# Line-up permutations in the symmetric group approach

## Conventions

We take $N$ electrons in real orthonormal spatial orbitals with a fixed numbering. The operator $a^\dagger_{p\sigma}$ creates an electron in orbital $p$ with spin $\sigma\in\{\alpha,\beta\}$, and

$$E_{pq}=\sum_\sigma a^\dagger_{p\sigma}a_{q\sigma},\qquad D_p=a^\dagger_{p\alpha}a^\dagger_{p\beta}.$$

A **configuration** $\lambda$ is a set of occupation numbers $n_p\in\{0,1,2\}$. Orbitals with $n_p=2$ are closed shells, those with $n_p=1$ are open shells, and $k$ counts the open shells. States have total spin $S$ and projection $M=S$. The **coupling coefficients** are the matrix elements of $E_{pq}$ between such states.

A permutation $P$ moves the content of position $l$ to position $P(l)$, in an orbital list and in a spin product alike. In a product of permutations the right factor acts first. The transposition $t_l$ exchanges positions $l$ and $l+1$. The cycle $C_{m\leftarrow l}$ takes the entry at $l$ to $m$ and shifts each entry it passes by one place:

$$C_{m\leftarrow l}=\begin{cases}t_{m-1}\cdots t_{l+1}t_l,&m>l,\\ t_mt_{m+1}\cdots t_{l-1},&m<l.\end{cases}$$

It is the identity for $m=l$, and its sign is $(-1)^{m-l}$.

## Problem 1. Move orbitals and spins together

For an orbital list $L=(p_1,\dots,p_k)$ and a spin function $\Theta$ with coefficients $\Theta(\sigma_1,\dots,\sigma_k)$, define

$$|L;\Theta\rangle=\sum_{\sigma_1\dots\sigma_k}\Theta(\sigma_1,\dots,\sigma_k)\,a^\dagger_{p_1\sigma_1}\cdots a^\dagger_{p_k\sigma_k}|\mathrm{vac}\rangle .$$

How does this state respond to a permutation, and how does $E_{pq}$ act on it?

**Solution.** Each term of $|PL;P\Theta\rangle$ has the same coefficient and the same creation operators as one term of $|L;\Theta\rangle$, with the operators reordered by $P$. They anticommute, so

$$|L;\Theta\rangle=\operatorname{sgn}(P)\,|PL;P\Theta\rangle. \tag{1}$$

The anticommutation rules also give

$$[E_{pq},a^\dagger_{r\sigma}]=\delta_{qr}\,a^\dagger_{p\sigma}. \tag{2}$$

Since $E_{pq}$ annihilates the vacuum, it replaces an entry $q$ of the list by $p$, summed over all such entries, and leaves $\Theta$ unchanged. The permutation that brings the new list into ascending order is the **line-up permutation**. By (1), the price of lining up the orbitals is a sign and the same permutation applied to the spin function.

## Problem 2. Build the spin basis and the matrices U(P)

Construct orthonormal spin eigenfunctions for a configuration. Find the matrices of the transpositions for four open shells in a triplet.

**Solution.** Couple the open-shell spins one at a time with Clebsch–Gordan coefficients in the Condon–Shortley convention. Each resulting function $\Theta^k_\mu$ is labelled by its path of intermediate spins $S_0=0,\ S_1=\tfrac12,\ S_2,\dots,S_k=S$. We number the paths in lexicographic order, smaller spins first. Their number is the number of spin products with $M=S$ less the number with $M=S+1$:

$$f(k,S)=\binom{k}{k/2+S}-\binom{k}{k/2+S+1}. \tag{3}$$

With the open shells $o_1<\dots<o_k$, the **configuration state functions** (CSFs) are

$$|\lambda\mu\rangle=\Big(\prod_{r\ \mathrm{closed}}D_r\Big)\,|(o_1,\dots,o_k);\Theta^k_\mu\rangle .$$

Each $D_r$ commutes with all creation operators and with the total spin. The order of the closed shells is therefore immaterial, and the CSF has spin $S$. Different spin products give different orthonormal determinants, so the CSFs are orthonormal.

Permutations commute with the total spin and preserve scalar products. Hence

$$P\,\Theta^k_\nu=\sum_\mu\Theta^k_\mu\,U_{\mu\nu}(P),\qquad U(PQ)=U(P)\,U(Q),$$

with real orthogonal matrices $U$. In this basis they take Young's orthogonal form, in which $t_l$ leaves every intermediate spin other than $S_l$ unchanged. If $S_{l+1}=S_{l-1}\pm1$, it acts as $1$. If $S_{l-1}=S_{l+1}=S'$, it acts on the two paths with $S_l=S'-\tfrac12$ and $S_l=S'+\tfrac12$ as

$$\frac{1}{2S'+1}\begin{pmatrix}1&2\sqrt{S'(S'+1)}\\2\sqrt{S'(S'+1)}&-1\end{pmatrix}. \tag{4}$$

For $S'=0$ the first path is absent and the factor is $-1$.

For $k=4$ and $S=1$, let $e_l$ be the spin product with $\beta$ at position $l$ and $\alpha$ elsewhere. The paths $(S_2,S_3)=(0,\tfrac12),\ (1,\tfrac12),\ (1,\tfrac32)$ give

$$\Theta^4_1=\frac{e_2-e_1}{\sqrt2},\qquad\Theta^4_2=\frac{2e_3-e_1-e_2}{\sqrt6},\qquad\Theta^4_3=\frac{3e_4-e_1-e_2-e_3}{\sqrt{12}}.$$

Using $Pe_l=e_{P(l)}$, we find $U(t_1)=\operatorname{diag}(-1,1,1)$ and

$$U(t_2)=\begin{pmatrix}\frac12&\frac{\sqrt3}{2}&0\\\frac{\sqrt3}{2}&-\frac12&0\\0&0&1\end{pmatrix},\qquad U(t_3)=\begin{pmatrix}1&0&0\\0&\frac13&\frac{2\sqrt2}{3}\\0&\frac{2\sqrt2}{3}&-\frac13\end{pmatrix},$$

in agreement with (4).

## Problem 3. Keep the number of open shells

Let $\lambda'$ arise from $\lambda$ by moving one electron from $q$ to $p\ne q$, and write

$$A_{\mu\nu}=\langle\lambda'\mu|E_{pq}|\lambda\nu\rangle .$$

Let $\kappa$ be the number of open shells numbered strictly between $p$ and $q$. Find the matrix $A$ when the ket occupations $(n_q,n_p)$ are $(1,0)$ or $(2,1)$.

**Solution.** In case $(1,0)$, let $q$ stand at position $l$ of the ket list and $p$ at position $m$ of the bra list. By (2), $E_{pq}$ writes $p$ into position $l$. The other entries are still in ascending order, so the line-up permutation is $C_{m\leftarrow l}$. It passes $|m-l|=\kappa$ open shells, and (1) gives

$$A=(-1)^\kappa\,U(C_{m\leftarrow l}). \tag{5}$$

In case $(2,1)$, the operator acts on the closed shell $q$:

$$[E_{pq},D_q]=a^\dagger_{p\alpha}a^\dagger_{q\beta}-a^\dagger_{p\beta}a^\dagger_{q\alpha}\equiv G_{pq}.$$

The pair operator $G_{pq}$ commutes with all creation operators, so we can place it next to the operator $a^\dagger_{p\sigma}$ of the open shell $p$. For either spin, one of its two terms vanishes by the Pauli principle, and the other gives

$$G_{pq}\,a^\dagger_{p\sigma}=-D_p\,a^\dagger_{q\sigma}.$$

Thus $p$ closes, while $q$ takes over its position and its spin, with a minus sign. Let $p$ stand at $l$ in the ket list and $q$ at $m$ in the bra list. Lining up as before gives

$$A=-(-1)^\kappa\,U(C_{m\leftarrow l}). \tag{6}$$

Both matrices are square and orthogonal.

## Problem 4. Change the number of open shells by two

Find $A$ for the ket occupations $(2,0)$ and $(1,1)$, and express it through one cycle spanning the open shells between $p$ and $q$.

**Solution.** In case $(2,0)$, $E_{pq}$ again turns $D_q$ into $G_{pq}$. With the singlet $g=(\alpha\beta-\beta\alpha)/\sqrt2$,

$$G_{pq}=G_{qp}=\sqrt2\sum_{\sigma\tau}g(\sigma,\tau)\,a^\dagger_{p\sigma}a^\dagger_{q\tau}.$$

Put this pair at the front of the list, with the lower-numbered orbital first. The spin function becomes $\sqrt2\,g\otimes\Theta^k_\nu$. The product $g\otimes\Theta^k_\nu$ is the basis function for $k+2$ spins whose path has $S_2=0$ and then follows the path $\nu$. In lexicographic order these paths come first, so $g\otimes\Theta^k_\nu=\Theta^{k+2}_\nu$. We record this embedding in the $f(k+2,S)\times f(k,S)$ matrix $J$, which has a unit matrix on top and zeros below.

Let the two new open shells stand at positions $l<m$ of the bra list. Moving the second entry to $m$ and then the first to $l$ lines up the list:

$$P=C_{l\leftarrow1}\,C_{m\leftarrow2},\qquad\operatorname{sgn}P=(-1)^{m-l-1}=(-1)^\kappa .$$

Therefore $A=\sqrt2\,(-1)^\kappa\,U(P)J$, where $U(P)J$ consists of the first $f(k,S)$ columns of $U(P)$.

The same order is reached by first carrying the unbroken pair to positions $l,\,l+1$ and then moving its second member to $m$:

$$P=C_{m\leftarrow l+1}\,T_l,\qquad T_l=C_{l\leftarrow1}\,C_{l+1\leftarrow2}.$$

The permutation $T_l$ is even. Column $\nu$ of $J_l=U(T_l)J$ represents $\Theta^k_\nu$ with a singlet inserted at positions $l,\,l+1$, and $J_1=J$. We obtain

$$A=\sqrt2\,(-1)^\kappa\,U(C_{m\leftarrow l+1})\,J_l. \tag{7}$$

This is a rectangular block of the matrix of one cycle, with its columns taken on the spin functions that have the singlet at $l,\,l+1$. The columns of $J_l$ are orthonormal, so $A^{\mathsf T}A$ is twice the unit matrix.

In case $(1,1)$, the bra has $p$ closed and $q$ empty. The adjoint $E_{qp}=E_{pq}^\dagger$ acts on that bra as in case $(2,0)$, so $A$ is the transpose of (7).

## Result

For $p=q$, the operator $E_{pp}$ multiplies a CSF by $n_p$. For $p\ne q$, $E_{pq}$ annihilates it if $n_q=0$ or $n_p=2$. The remaining cases are given by (5) to (7):

| Ket $(n_q,n_p)$ | Change of $k$ | Positions in the open-shell lists | Matrix $A$ |
|---|---|---|---|
| $(1,0)$ | $0$ | $q$ at $l$ in the ket, $p$ at $m$ in the bra | $(-1)^\kappa\,U(C_{m\leftarrow l})$ |
| $(2,1)$ | $0$ | $p$ at $l$ in the ket, $q$ at $m$ in the bra | $-(-1)^\kappa\,U(C_{m\leftarrow l})$ |
| $(2,0)$ | $+2$ | the two orbitals at $l<m$ in the bra | $\sqrt2\,(-1)^\kappa\,U(C_{m\leftarrow l+1})J_l$ |
| $(1,1)$ | $-2$ | the two orbitals at $l<m$ in the ket | $\sqrt2\,(-1)^\kappa\,[U(C_{m\leftarrow l+1})J_l]^{\mathsf T}$ |

The table holds for orthonormal orbitals and the CSF phases of Problem 2. Each matrix is fixed by the case and by $k$, $S$, $l$ and $m$. Configurations that share these data share the matrix, whatever their orbital labels and their other closed shells.

## Problem 5. Count the singles and doubles from triplet O₂

As a model of triplet O₂, assume a reference configuration with $c$ = 7 closed orbitals, two open orbitals $x<y$ standing for the $\pi^*$ pair, and $v$ = 20 empty orbitals, numbered in this order. It holds 16 electrons. Write $i<j$ for closed and $a<b$ for empty orbitals, and impose no spatial symmetry.

Singles and doubles are the configurations reached by moving one or two electrons. Count the triplet CSFs, including the reference.

**Solution.** Equation (3) gives $f(k,1)=0,\,1,\,3,\,9$ for $k=0,\,2,\,4,\,6$. The types $x\to y$, $ii\to xy$ and $xy\to aa$ have no open shell and give no triplet. In the other types, those in which $x$ and $y$ play different roles count twice.

| $k$ | Types | Number of configurations | In the model |
|---|---|---|---|
| 2 | reference, $i\to x$, $x\to a$, $ij\to xy$, $xy\to ab$, $ix\to ya$, $ii\to xa$, $ix\to aa$, $ii\to aa$ | $1+2c+2v+\binom c2+\binom v2+7cv$ | 1246 |
| 4 | $i\to a$, $ij\to xa$, $ij\to aa$, $ix\to ab$, $ii\to ab$ | $cv+3v\binom c2+3c\binom v2$ | 5390 |
| 6 | $ij\to ab$ | $\binom c2\binom v2$ | 3990 |

Weighting the rows by 1, 3 and 9 gives 53326 CSFs. Every coupling matrix between two of these configurations has at most nine rows and nine columns.

## Problem 6. Line up the single excitations

Let $|0\rangle$ be the reference CSF. Expand $E_{ai}|0\rangle$, $E_{xi}E_{ax}|0\rangle$ and $E_{yi}E_{ay}|0\rangle$ in the three CSFs of $i\to a$. Then find the matrix of $E_{bx}$ from $i\to a$ to $ix\to ab$, and that of $E_{yi}$ from $j\to a$ to $ij\to ya$.

**Solution.** The reference spin function is $\alpha\alpha$, so $U=1$ for two open shells. The configuration $i\to a$ has the list $(i,x,y,a)$. For $E_{ai}$ we have case $(2,0)$ with $l=1$, $m=4$ and $\kappa=2$. The cycle is $C_{4\leftarrow2}=t_3t_2$, with

$$U(t_3t_2)=\begin{pmatrix}\frac12&\frac{\sqrt3}{2}&0\\\frac{\sqrt3}{6}&-\frac16&\frac{2\sqrt2}{3}\\\frac{\sqrt6}{3}&-\frac{\sqrt2}{3}&-\frac13\end{pmatrix}. \tag{8}$$

By (7), the components of $E_{ai}|0\rangle$ are $\sqrt2$ times its first column:

$$\mathbf s=\Big(\tfrac1{\sqrt2},\ \tfrac1{\sqrt6},\ \tfrac2{\sqrt3}\Big)^{\mathsf T}.$$

The operator $E_{ax}$ takes $(x,y)$ to $(y,a)$ and passes one open shell, which gives $-1$. Then $E_{xi}$ opens a pair at $l=1$, $m=2$, where the cycle is the identity. Likewise $E_{ay}$ takes $(x,y)$ to $(x,a)$ with $+1$, and $E_{yi}$ opens a pair at $l=1$, $m=3$, with cycle $t_2$ and $\kappa=1$. The two products have the components

$$\mathbf z_x=-\sqrt2\,(1,0,0)^{\mathsf T},\qquad\mathbf z_y=-\tfrac1{\sqrt2}\,(1,\sqrt3,0)^{\mathsf T}.$$

The operator $E_{bx}$ takes $(i,x,y,a)$ to $(i,y,a,b)$. This is case $(1,0)$ with $l=2$, $m=4$ and $\kappa=2$, so its matrix is the whole of (8).

The operator $E_{yi}$ takes $(j,x,y,a)$ to $(i,j,x,a)$. This is case $(2,1)$ with $l=3$, $m=1$ and $\kappa=2$, so

$$A=-U(t_1t_2)=\begin{pmatrix}\frac12&\frac{\sqrt3}{2}&0\\-\frac{\sqrt3}{2}&\frac12&0\\0&0&-1\end{pmatrix}.$$

## Problem 7. Couple the reference to a single

Take the spin-free Hamiltonian

$$H=\sum_{pq}h_{pq}E_{pq}+\tfrac12\sum_{pqrs}(pq|rs)\,(E_{pq}E_{rs}-\delta_{qr}E_{ps}),$$

where $h_{pq}$ are the one-electron integrals and $(pq|rs)$ is the Coulomb integral between the orbital products $pq$ and $rs$. Find the column $\mathbf H_1$ of matrix elements between the CSFs of $i\to a$ and $|0\rangle$.

**Solution.** With the reference occupations $n_r$, the terms that lead from $|0\rangle$ to this configuration are

$$\Big[h_{ai}+(ai|ii)+\sum_{r\ne i,a}n_r\,(ai|rr)\Big]E_{ai}+\sum_{r\ne i,a}(ar|ri)\,E_{ri}E_{ar}.$$

For empty $r$ the last product annihilates the reference. For closed $r$, the relations $E_{ri}|0\rangle=0$ and $[E_{ri},E_{ar}]=-E_{ai}$ turn it into $-E_{ai}|0\rangle$. For $r=x,y$ it gives $\mathbf z_x$ and $\mathbf z_y$. Define

$$F_{ai}=h_{ai}+\sum_r n_r\big[(ai|rr)-\tfrac12(ar|ri)\big],\qquad K_x=(ax|xi),\qquad K_y=(ay|yi).$$

Then

$$\mathbf H_1=F_{ai}\,\mathbf s+K_x\big(\mathbf z_x+\tfrac12\mathbf s\big)+K_y\big(\mathbf z_y+\tfrac12\mathbf s\big).$$

Each of $\mathbf s$, $\mathbf z_x$ and $\mathbf z_y$ has squared length 2, while $\mathbf s\cdot\mathbf z_x=\mathbf s\cdot\mathbf z_y=-1$ and $\mathbf z_x\cdot\mathbf z_y=1$. Both brackets are therefore orthogonal to $\mathbf s$, and

$$|\mathbf H_1|^2=2F_{ai}^2+(K_x+K_y)^2+\tfrac12(K_x-K_y)^2 .$$

Orbitals with $F_{ai}=0$ decouple $E_{ai}|0\rangle$ from the reference, but the configuration $i\to a$ stays coupled unless $K_x=K_y=0$. For $F_{ai}=0$ and assumed integrals $K_x$ = 0.5 eV and $K_y$ = 0.2 eV, the model's three elements are −0.601 eV, −0.102 eV and 0.404 eV. The length of the column is 0.731 eV.

## Problem 8. Couple the reference to a double with six open shells

Find the column $\mathbf H_2$ of matrix elements between the nine CSFs of $ij\to ab$ and $|0\rangle$. How many spin couplings are needed to carry it?

**Solution.** The terms of $H$ that contribute are $V_1E_{bj}E_{ai}+V_2E_{aj}E_{bi}$, with $V_1=(ai|bj)$ and $V_2=(aj|bi)$. In each product the right factor gives $\mathbf s$. The left factor is case $(2,0)$ with the bra list $(i,j,x,y,a,b)$, so $l=2$ and $J_2=U(t_1t_2)J$. For $E_{bj}$ we have $m=6$ and $\kappa=3$, and for $E_{aj}$ we have $m=5$ and $\kappa=2$. By (7),

$$\mathbf H_2=V_1\mathbf u_1+V_2\mathbf u_2,\qquad\mathbf u_1=-\sqrt2\,U(t_5t_4t_3)J_2\,\mathbf s,\qquad\mathbf u_2=\sqrt2\,U(t_4t_3)J_2\,\mathbf s .$$

With the paths numbered as in the table below, the transpositions act through (4) as follows, and leave the paths not named unchanged:

- $t_1$ multiplies paths 1, 2 and 3 by $-1$.
- $t_2$ mixes the pairs (1, 4), (2, 5) and (3, 6).
- $t_3$ multiplies path 1 by $-1$ and mixes (5, 7) and (6, 8).
- $t_4$ mixes (1, 2), (4, 5) and (8, 9).
- $t_5$ mixes (2, 3), (5, 6) and (7, 8).

Applying them in turn gives:

| $\mu$ | $(S_2,S_3,S_4,S_5)$ | $3\mathbf u_1$ | $3\mathbf u_2$ |
|---|---|---|---|
| 1 | $(0,\frac12,0,\frac12)$ | $0$ | $0$ |
| 2 | $(0,\frac12,1,\frac12)$ | $\sqrt3$ | $\sqrt3$ |
| 3 | $(0,\frac12,1,\frac32)$ | $-\sqrt6$ | $-\sqrt6$ |
| 4 | $(1,\frac12,0,\frac12)$ | $-\sqrt3$ | $\sqrt3$ |
| 5 | $(1,\frac12,1,\frac12)$ | $-2$ | $2$ |
| 6 | $(1,\frac12,1,\frac32)$ | $-\sqrt2$ | $\sqrt2$ |
| 7 | $(1,\frac32,1,\frac12)$ | $-\sqrt2$ | $\sqrt2$ |
| 8 | $(1,\frac32,1,\frac32)$ | $-1$ | $1$ |
| 9 | $(1,\frac32,2,\frac32)$ | $-\sqrt{15}$ | $\sqrt{15}$ |

The two vectors agree where $i$ and $j$ are coupled to a singlet ($S_2=0$) and are opposite where they are coupled to a triplet ($S_2=1$). These two parts have squared lengths 1 and 3, so

$$|\mathbf H_2|^2=(V_1+V_2)^2+3\,(V_1-V_2)^2 .$$

For assumed integrals $V_1$ = 0.8 eV and $V_2$ = 0.3 eV, the model's column has the length 1.40 eV.

The singlet part of $\mathbf H_2$, of length $|V_1+V_2|$, is compared with the triplet part, of length $\sqrt3\,|V_1-V_2|$, and with the whole column as $V_2$ varies at fixed $V_1$ = 0.8 eV. The singlet part vanishes at $V_2=-V_1$ and the triplet part at $V_2=V_1$. Since the two add in quadrature, the configuration never decouples at this $V_1$, and $|\mathbf H_2|$ has its minimum of 1.39 eV at $V_2=V_1/2$.

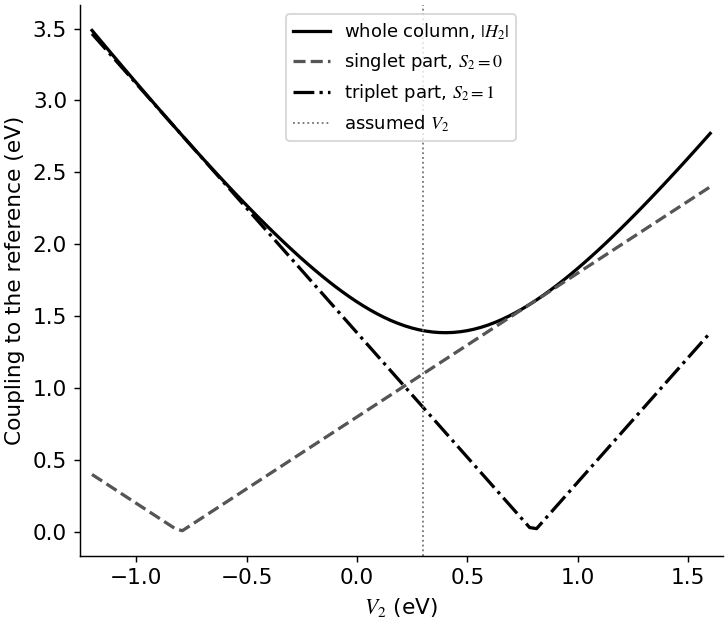

Whatever the integrals, $\mathbf H_2$ lies in the plane spanned by $\mathbf u_1$ and $\mathbf u_2$. Two spin couplings therefore carry it, and the seven orthogonal combinations have no Hamiltonian matrix element with the reference. The same two vectors serve every configuration $ij\to ab$. In the O₂ model, one fixed orthogonal change of spin basis thus splits the 35910 CSFs with six open shells into 7980 that can couple directly to the triplet reference and 27930 that cannot.